Finite-length threshold for capillary rupture of a bridging filament

Premises. A model copper bridge of length L = 20 nm spans a Ta₂O₅ film at zero bias. It starts as a cylinder of radius r₀ = 8 nm. Shapes are axisymmetric, the interface energy γ per area is isotropic, and stress energy is omitted. The end rims slide at 90°, so exchanging metal for oxide on an electrode face costs no energy. Current density is uniform and contact resistance is omitted. The resistivity is ρ(r) = ρ_b(1 + ℓ/r), with assumed ρ_b = 2.00 × 10⁻⁸ Ω m and ℓ = 40 nm.

Wrong attempt (the conclusion is false)

1. At fixed volume, a cylinder with sliding rims is stable for L < πr.
2. Here πr₀ = 25.1 nm, which exceeds L.
3. The bridge therefore cannot dissolve, and its resistance stays at R₀ = ρ(r₀)L/(πr₀²) = 11.9 Ω at all times.

Symptom

The side area of the cylinder is 2πrL. Let the electrolyte be in equilibrium with flat bulk metal, so that moving metal from the bulk into solution costs nothing. Thinning the bridge then lowers the total energy at every L. The state declared safe is not an energy minimum once metal can leave.

Faulty line

Line 3 is at fault. Lines 1 and 2 compare shapes of equal volume, whereas dissolution changes the volume.

Mended derivation

Fixed volume. Write the radius as r + δ(z). Constant volume requires ∫δ dz = −∫δ² dz/(2r), so to second order the area changes by

ΔA = πr ∫₀ᴸ (δ′² − δ²/r²) dz,

where δ has zero mean to first order.

Sliding rims: the modes are cos(nπz/L) with n ≥ 1. The mode n = 1 has the smallest gradient term and gives ΔA < 0 when L > πr.

Pinned rims: δ vanishes at both ends, and stationary shapes obey δ″ + k²δ = constant. Modes odd about the midpoint start with sin(2πz/L), so k = 2π/L. Even modes need tan q = q with q = kL/2, whose first positive root exceeds π. The odd mode therefore sets the threshold, L > 2πr.

Since R = ρ(r)L/(πr²) falls as r grows, instability means a resistance above

sliding: R = πρ(L/π)/L = 22.9 Ω
pinned: R = 4πρ(L/2π)/L = 170 Ω

Each ρ is taken at its own threshold radius.

Open volume. Let g be the free energy per volume of bulk metal minus that of the same atoms in solution. For the cylinder with sliding rims,

Φ = 2πγrL + πgr²L, dΦ/dr = 2πL(γ + gr).

Thinning lowers Φ whenever g > −γ/r, a condition that does not contain L. Take the recession speed proportional to the energy released per volume removed, with mobility M:

dr/dt = −M(γ/r + g).

For g = 0 and B = Mγ this integrates to r² = r₀² − 2Bt. The bridge reaches the sliding-rim threshold r = L/π at

t* = (r₀² − L²/π²)/(2B).

Size of the error

With an assumed B = 0.0100 nm²/s, t* = 1170 s. By then the radius has fallen from 8 nm to 6.37 nm and the resistance has risen to 22.9 Ω. The wrong attempt still gives 11.9 Ω, which is too low by 10.9 Ω, or 47.8 % of the mended value. It also predicts an unlimited life, whereas the uniformly thinning cylinder vanishes at r₀²/(2B) = 3200 s. These values belong to the model with its assumed parameters.

The resistance of the thinning bridge leaves the constant R₀ of the wrong attempt from the start and climbs ever more steeply, well before the sliding-rim threshold at t*. Plotted is R = ρ(r)L/(πr²) against time with r² = r₀² − 2Bt, for g = 0, L = 20 nm, r₀ = 8 nm, B = 0.0100 nm²/s, ρ_b = 2.00 × 10⁻⁸ Ω m and ℓ = 40 nm. Beyond t* the curve merely continues the uniform cylinder, which is then unstable with sliding rims.

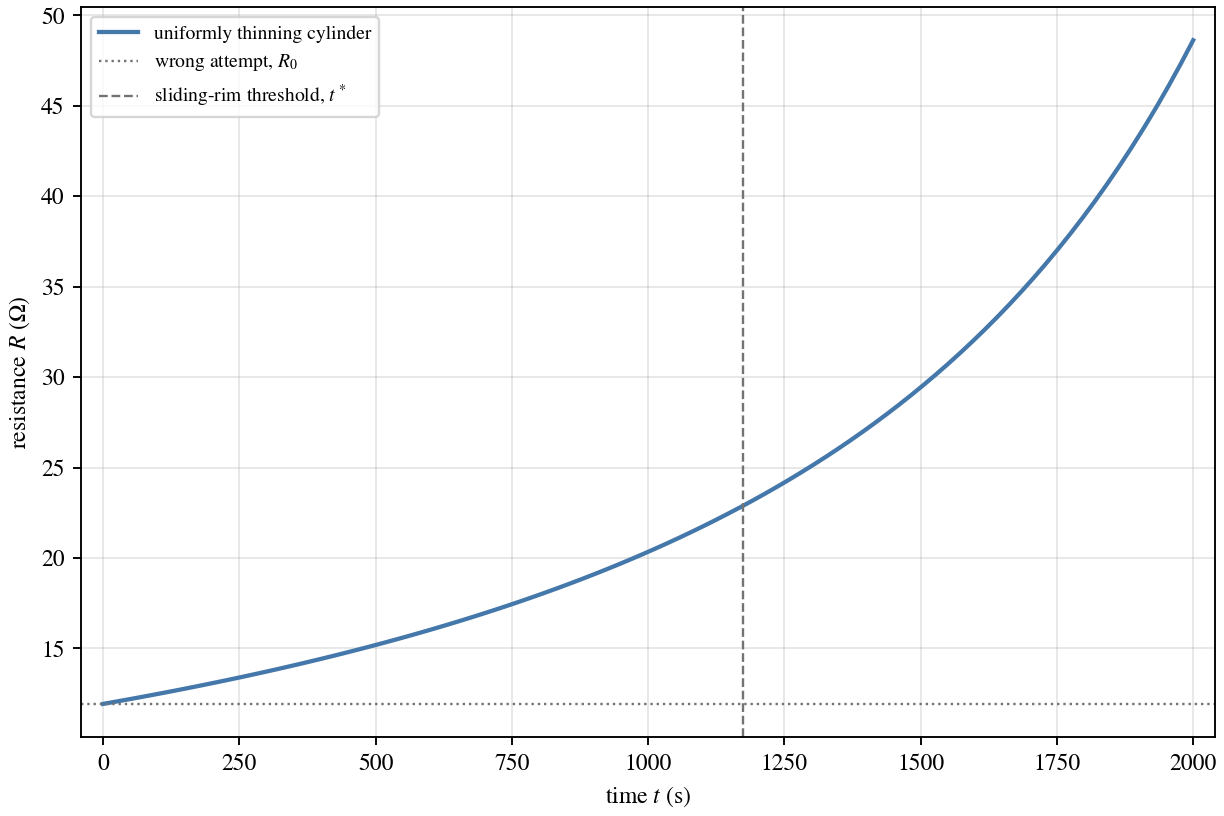

